## Bode's interstage limit with a leaky capacitance

**Premises**

- Load admittance $Y(s)=1/Z(s)=sC+Y_1(s)$, with $s=\sigma+j\omega$ and $Y_1$ positive real (passive). On the imaginary axis $Y$ is continuous except at isolated points.
- $|Z(j\omega)|=R$ for $|\omega|<\omega_c$.
- Assumption under study: $C$ is lossless, so no fixed conductance lies across it.

**Lossless derivation**

1. Let $\psi$ be the angle under which the chord from $-j/R$ to $+j/R$ is seen from the point $Y$:
$$\psi=\arg\frac{Y+j/R}{Y-j/R},\qquad 0\le\psi\le\pi .$$
For $\mathrm{Re}\,s>0$ we have $\mathrm{Re}\,Y>0$, so $\psi$ is a bounded harmonic function of $s$.
2. In band, $Y$ lies on the circle that has the chord as diameter. By Thales, $\psi=\pi/2$. Out of band, $\psi\ge0$.
3. Poisson's formula at real $s=\sigma>0$, keeping the band alone:
$$\psi(\sigma)\ \ge\ \frac{\pi}{2}\cdot\frac1\pi\int_{-\omega_c}^{\omega_c}\frac{\sigma\,d\omega}{\sigma^2+\omega^2}=\arctan\frac{\omega_c}{\sigma}.$$
4. For $\sigma\to\infty$, $Y/\sigma\to C'\ge C$, because $Y_1/\sigma$ tends to a non-negative constant. Hence $\sigma\psi\to 2/(RC')$, and
$$\omega_c\le\omega_0=\frac{2}{RC}.$$
This is twice the 3 dB bandwidth $1/(RC)$ of a plain parallel RC load.

**Where the assumption enters**

Equality needs $\psi=0$ out of band, hence $\mathrm{Re}\,Y=0$ there. A frequency-independent conductance $G$ across $C$ forbids this: now $Y=G+sC+Y_1$ and $\mathrm{Re}\,Y\ge G$.

**Dropping it**

Set $g=GR$, with $0\le g<1$. Move the chord to the line $\mathrm{Re}\,Y=G$, with ends on the circle $|Y|=1/R$. Its half-length is $\sqrt{1-g^2}/R$. Two items change:

- In band, $Y$ lies on the minor arc to the right of the chord. The inscribed angle is $\psi=\pi/2+\arcsin g$.
- At large $\sigma$, $\sigma\psi\to 2\sqrt{1-g^2}/(RC')$.

Steps 3 and 4 then give
$$\omega_c\le\frac{2}{RC}\,\frac{\sqrt{1-g^2}}{1+\frac{2}{\pi}\arcsin g}
=\frac{2}{RC}\left[1-\frac{2g}{\pi}+O(g^2)\right].$$
The first-order term comes from the larger angle; the shorter chord enters at order $g^2$.

**The bound is attained** by the positive real function
$$Y_*(s)=G+\frac{\sqrt{1-g^2}}{R}\cot\!\left[k\arctan\frac{\omega_c}{s}\right],\qquad k=\frac12+\frac{\arcsin g}{\pi}.$$
For $\mathrm{Re}\,s>0$ the arctangent has real part between 0 and $\pi/2$. Since $k<1$, the cotangent has positive real part. On the axis, $|Y_*|=1/R$ in band and $\mathrm{Re}\,Y_*=G$ out of band. At large $s$, $Y_*/s\to\sqrt{1-g^2}/(kR\omega_c)$; setting this equal to $C$ gives equality.

**Size in a model InP bipolar stage**

Given: $R=$ 50 Ω, $C=$ 30 fF. Assumed: output resistance $1/G=$ 1000 Ω, so $g=$ 0.0500.

| Quantity | Value |
|---|---|
| Lossless limit $\omega_0/2\pi$ | 212 GHz |
| First correction $-2g/\pi$ | −3.18 % |
| Shift of the band edge, first order | −6.75 GHz |
| Limit from the full formula | 205 GHz |
| Full relative change | −3.21 % |

The correction belongs to the model: to first order it is proportional to the assumed $G$.

The full limit drops increasingly below its first-order form as $g$ grows, and it falls to zero as $g\to1$, where the chord shrinks to a point. Both are plotted as the ratio $\omega_c/\omega_0$ against $g=GR$, with $R$ and $C$ held fixed. At the marked value of the model stage, $g=$ 0.0500, the two curves nearly coincide.

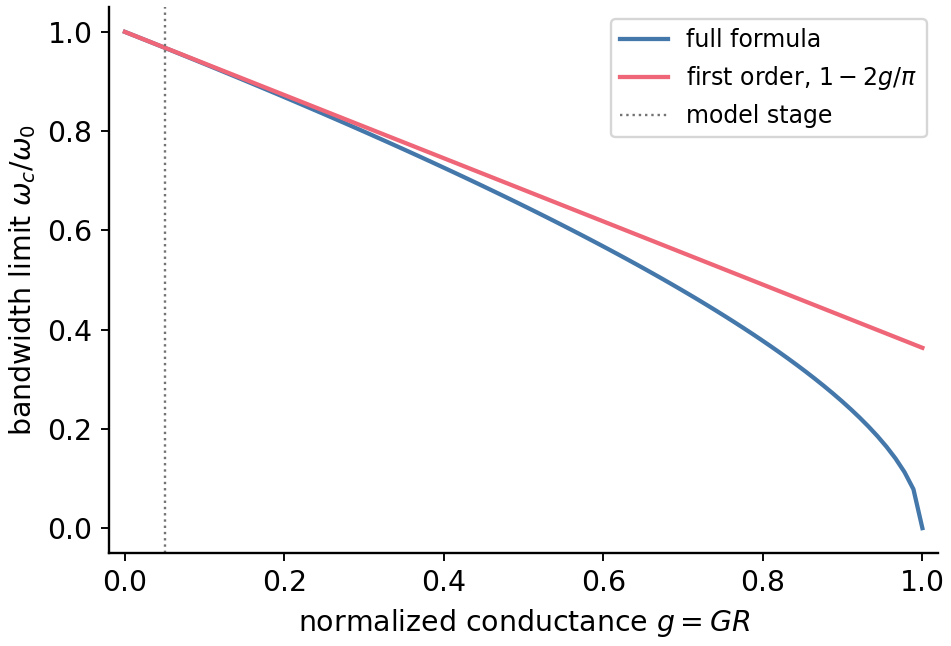

